# The 5/2 power law at a Schottky barrier (Ludeke–Prietsch)

A tip injects electrons into a thin metal film, and the electrons that cross the metal–semiconductor interface form the collector current. The voltage at which this current sets in measures the Schottky barrier. The six problems below derive how the current rises above that threshold and what happens to the barrier reading when a square law is fitted instead.

## Model and conventions

- Energies $E$ are counted from the Fermi level of the metal. The tip voltage $V$ is positive when electrons enter the metal, $e>0$ is the elementary charge, and currents are magnitudes.
- The electrodes are cold. The tip current $I_t$ is spread evenly over $0<E<eV$, so an interval $dE$ carries $I_t\,dE/(eV)$.
- Each injected electron reaches the interface once, without energy loss, and the directions of arrival are isotropic. A reflected electron drains through the metal contact, and an electron that enters the semiconductor is collected.
- The metal has an isotropic parabolic band with mass $m_m$, whose bottom lies $E_F$ below the Fermi level.
- The semiconductor has one isotropic valley with mass $m_s\le m_m$ and its minimum at zero wavevector along the interface. At the interface this minimum lies at $E=eV_b$.
- The interface is an abrupt, flat step that conserves the wavevector $\mathbf k_\parallel$ along it. The potential is constant on either side of the step.

We use the abbreviations
$$\mu=\frac{m_s}{m_m},\qquad B=E_F+eV_b,\qquad \varepsilon=E-eV_b,\qquad u=e(V-V_b).$$
$B$ is the kinetic energy in the metal at threshold, $\varepsilon$ is the kinetic energy in the semiconductor at the interface, and $u$ is the largest value of $\varepsilon$ at voltage $V$.

## Problem 1: Transmission of the step

**Task.** An electron arrives from the metal with normal velocity $v_m=\hbar k_{m,z}/m_m$ and continues with $v_s=\hbar k_{s,z}/m_s$. Find the transmission probability $T$ and its form for $v_s\ll v_m$.

**Solution.** The factor $e^{i\mathbf k_\parallel\cdot\mathbf r}$ is common to both sides. The remaining factor is
$$\psi_m=e^{ik_{m,z}z}+r\,e^{-ik_{m,z}z},\qquad \psi_s=t\,e^{ik_{s,z}z}.$$
We match $\psi$ and $(1/m)\,d\psi/dz$ at $z=0$, which makes the probability current continuous:
$$1+r=t,\qquad v_m(1-r)=v_s\,t .$$
Adding $v_m$ times the first equation to the second gives $t=2v_m/(v_m+v_s)$. The transmitted current divided by the incident current is
$$T=\frac{v_s}{v_m}\,t^2=\frac{4v_mv_s}{(v_m+v_s)^2}.$$
For $v_s\ll v_m$ the denominator tends to $v_m^2$, so
$$T\simeq\frac{4v_s}{v_m}.$$
With $\varepsilon_z=\tfrac12 m_sv_s^2$ for the normal kinetic energy in the semiconductor, $T$ grows as $\sqrt{\varepsilon_z}$. An electron that would barely clear the barrier is therefore almost surely reflected.

## Problem 2: Fraction that enters at one energy

**Task.** Find the fraction $P(E)$ of the electrons at energy $E$ that enters the semiconductor, first with $T=1$ and then with the transmission of Problem 1 near threshold.

**Solution.** The wavevector in the metal has length $k_m$, with $\hbar^2k_m^2/2m_m=B+\varepsilon$. For isotropic arrival the current through the interface is weighted by $\cos\theta\,d\Omega$. Since $k_\parallel=k_m\sin\theta$,
$$d^2k_\parallel=k_m^2\cos\theta\,d\Omega .$$
The arriving current is thus uniform over a disc of area $\pi k_m^2$ in the $\mathbf k_\parallel$ plane.

In the semiconductor the kinetic energy splits into
$$\varepsilon=\varepsilon_\parallel+\varepsilon_z,\qquad \varepsilon_\parallel=\frac{\hbar^2k_\parallel^2}{2m_s}.$$
Propagation requires $\varepsilon_z>0$, hence $\varepsilon_\parallel<\varepsilon$. This inner disc fits into the metal's disc because $m_s\le m_m$. The area element is $d^2k_\parallel=(2\pi m_s/\hbar^2)\,d\varepsilon_\parallel$, and at fixed $\varepsilon$ the variable $\varepsilon_z$ covers the same interval from $0$ to $\varepsilon$. Therefore
$$P(E)=\frac{\mu}{B+\varepsilon}\int_0^{\varepsilon}T\,d\varepsilon_z .$$

With $T=1$ this is $P=\mu\varepsilon/(B+\varepsilon)$, which is linear in $\varepsilon$ near threshold.

With reflection we need the velocity ratio. Near threshold $\tfrac12m_mv_m^2\to B$, so
$$\frac{v_s}{v_m}\simeq\sqrt{\frac{\varepsilon_z}{\mu B}},\qquad T\simeq4\sqrt{\frac{\varepsilon_z}{\mu B}} .$$
The integral of $\sqrt{\varepsilon_z}$ is $\tfrac23\varepsilon^{3/2}$, and to leading order
$$P\simeq\frac83\sqrt{\mu}\left(\frac{\varepsilon}{B}\right)^{3/2}.$$

## Problem 3: The power law

**Task.** Sum over the energy window and find how the collector current $I_c$ rises above threshold at constant $I_t$.

**Solution.** Electrons with $E$ between $eV_b$ and $eV$ contribute:
$$\frac{I_c}{I_t}=\frac1{eV}\int_0^{u}P\,d\varepsilon .$$
The factor $1/V$ comes from the even spread of a fixed current over a growing window. We remove it by working with the scaled current $S=V I_c/I_t$, which has the unit of a voltage. Integrating $\varepsilon^{3/2}$ gives $\tfrac25u^{5/2}$, and so
$$\boxed{\,eS\simeq\frac{16}{15}\,\sqrt{\mu}\;\frac{[e(V-V_b)]^{5/2}}{B^{3/2}}\,}$$
As $V\to V_b$ the factor $1/V$ tends to the constant $1/V_b$, so $I_c$ itself obeys
$$I_c\propto(V-V_b)^{5/2}.$$
With $T=1$ the same steps give $eS\simeq\mu u^2/(2B)$, which is a square law.

The exponent can be read off piece by piece:

| Origin | Power of $V-V_b$ |
|---|---|
| area of the open disc in $\mathbf k_\parallel$ | 1 |
| width of the energy window | 1 |
| transmission of the step | 1/2 |

The exponent does not need the even and isotropic injection. Let the injected current per $dE\,d^2k_\parallel$ be any density that is continuous in $E$, $\mathbf k_\parallel$ and $V$ and nonzero at threshold. The contributing region shrinks to the point $E=eV_b$, $\mathbf k_\parallel=0$ as $V\to V_b$, so the density may be replaced by its value there. This changes the prefactor and leaves the 5/2.

## Problem 4: What a square-law fit returns

**Task.** Data follow $S\propto(V-V_b)^{5/2}$. A colleague plots $\sqrt S$ against $V$, draws a straight line and reads the threshold where the line meets the axis. Find the error.

**Solution.** Let $x=V-V_b$. The plotted quantity is proportional to $y=x^{5/4}$. A line through two readings $0<x_1<x_2$ meets the axis at
$$x_0=\frac{x_1y_2-x_2y_1}{y_2-y_1}=x_1x_2\,\frac{x_2^{1/4}-x_1^{1/4}}{x_2^{5/4}-x_1^{5/4}}>0 .$$
Every such pair puts the threshold too high.

For readings that fill the window $0<x<W$ evenly, we take the least-squares line $y=ax+b$. Its normal equations are
$$\frac{W^3}{3}a+\frac{W^2}{2}b=\frac{4}{13}W^{13/4},\qquad \frac{W^2}{2}a+Wb=\frac49W^{9/4}.$$
They give $a=\tfrac{40}{39}W^{1/4}$ and $b=-\tfrac{8}{117}W^{5/4}$. The line meets the axis at $x_0=-b/a$, so
$$V_{\text{square}}=V_b+\frac{W}{15}.$$
For a window of 200 mV the barrier comes out 13.3 mV too high. The error is proportional to the window, so a fitted threshold that climbs as the window is widened is a sign of the wrong exponent. Plotting $S^{2/5}$ instead gives a straight line that meets the axis at $V_b$.

## Problem 5: The first correction

**Task.** The 5/2 law used $v_s\ll v_m$. Find the next term in $S$ and the local exponent $n=d\ln S/d\ln u$.

**Solution.** With $q=v_s/v_m$ the transmission expands as
$$T=\frac{4q}{(1+q)^2}=4q-8q^2+\dots,\qquad q\simeq\sqrt{\frac{\varepsilon_z}{\mu B}} .$$
The two terms need the double integrals
$$\int_0^u\!d\varepsilon\int_0^\varepsilon\!\sqrt{\varepsilon_z}\,d\varepsilon_z=\frac{4}{15}u^{5/2},\qquad \int_0^u\!d\varepsilon\int_0^\varepsilon\!\varepsilon_z\,d\varepsilon_z=\frac{u^3}{6}.$$
The second term relative to the first is $-2\cdot\tfrac{15}{24}\sqrt{u/(\mu B)}$. The energy dependence of $v_m$ and of the factor $1/(B+\varepsilon)$ enters at relative order $u/B$, one half-power later. Hence
$$S=S_{5/2}\left[1-\frac54\sqrt{\frac{u}{\mu B}}+O\!\left(\frac uB\right)\right],\qquad n=\frac52-\frac58\sqrt{\frac{u}{\mu B}}+O\!\left(\frac uB\right),$$
where $S_{5/2}$ is the boxed law and $\mu$ is held fixed. The exponent starts at 5/2 and falls as the square root of the excess voltage. A fit of the 5/2 law therefore benefits from readings close to threshold.

## Problem 6: A model Ag/GaP(110) contact

**Task.** Describe an Ag film on GaP(110) by the model above, with an assumed barrier $V_b=$ 1.2 V, an assumed metal energy $E_F=$ 5.5 eV and an assumed mass ratio $\mu=$ 0.5. The single valley at $\mathbf k_\parallel=0$ is likewise an assumption. Compute the collector current at five voltages with the full transmission, then recover the barrier with both fits.

**Solution.**

*Counting electrons.* The collector is unbiased, and its conduction-band edge in the bulk lies above the common Fermi level. An electron then has less than $eV$ of energy above that edge. The largest value of $eV$ is 1.40 eV, below the gap of 2.27 eV (compiled value at 300 K, Wing 2021). Creating an electron–hole pair costs at least the gap energy, so an injected electron cannot pay for one, and each collected electron counts once.

*Spectrum.* We put the full $T$ into $P(E)$. With $\varepsilon_\parallel=\varepsilon-\varepsilon_z$ conservation of $\mathbf k_\parallel$ gives
$$\tfrac12m_mv_m^2=B+\varepsilon-\mu(\varepsilon-\varepsilon_z),\qquad q=\sqrt{\frac{\varepsilon_z}{\mu\,[B+\varepsilon-\mu(\varepsilon-\varepsilon_z)]}} ,$$
$$eS=\int_0^u d\varepsilon\,\frac{\mu}{B+\varepsilon}\int_0^\varepsilon\frac{4q}{(1+q)^2}\,d\varepsilon_z .$$
Here $B=$ 6.70 eV. Numerical integration and division by $V$ give the middle column; the last column is the boxed law divided by $V$.

| $V-V_b$ (mV) | $I_c/I_t$, full $T$ | $I_c/I_t$, 5/2 law |
|---|---|---|
| 40 | 9.79 × 10⁻⁶ | 1.12 × 10⁻⁵ |
| 80 | 5.07 × 10⁻⁵ | 6.15 × 10⁻⁵ |
| 120 | 1.30 × 10⁻⁴ | 1.64 × 10⁻⁴ |
| 160 | 2.49 × 10⁻⁴ | 3.27 × 10⁻⁴ |
| 200 | 4.09 × 10⁻⁴ | 5.56 × 10⁻⁴ |

At the highest voltage the full result is 0.737 times the 5/2 law. The correction term of Problem 5 reaches one tenth at $V-V_b=$ 21.4 mV. Between the last two voltages the logarithmic slope of $S$ is 2.36, which is closer to 5/2 than to 2.

*Fits.* For plotted values $y_j$ at voltages $V_j$ with means $\bar y$ and $\bar V$, the least-squares line meets the axis at
$$V_{\text{fit}}=\bar V-\bar y\;\frac{\sum_j(V_j-\bar V)^2}{\sum_j(V_j-\bar V)\,y_j}.$$
We apply it to the five full-$T$ values of $S=VI_c/I_t$:

| Plotted quantity | Fitted threshold (V) | Error (mV) |
|---|---|---|
| $S^{1/2}$ (square law) | 1.215 | 15.5 |
| $S^{2/5}$ (5/2 law) | 1.195 | -4.6 |

The square law places the barrier too high, as in Problem 4. The 5/2 law places it slightly too low, because the local exponent has dropped below 5/2, and its error is less than half as large. The same five readings thus yield two barriers that differ by 20.1 mV, and the difference comes entirely from the exponent chosen for the fit.

The two fitted lines reach zero current on opposite sides of the true threshold, the square-law line above it and the 5/2-law line below it. The points are the five full-$T$ readings for $V_b=$ 1.2 V, $E_F=$ 5.5 eV and $\mu=$ 0.5, plotted as $S^{1/2}$ and as $S^{2/5}$, and each set is divided together with its line by its value at the highest voltage.

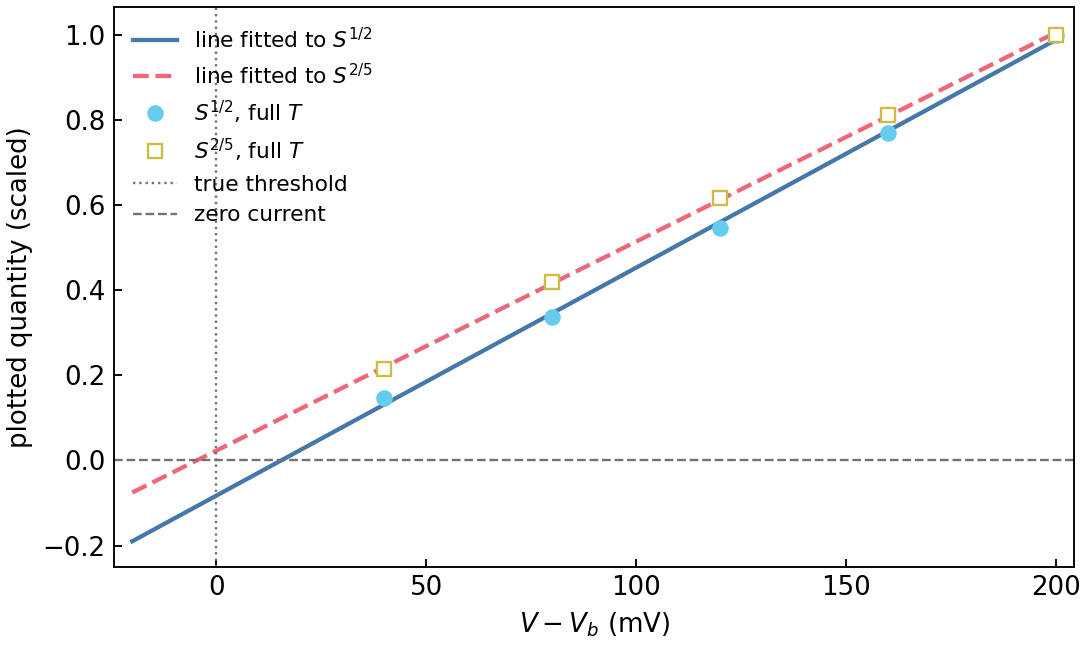

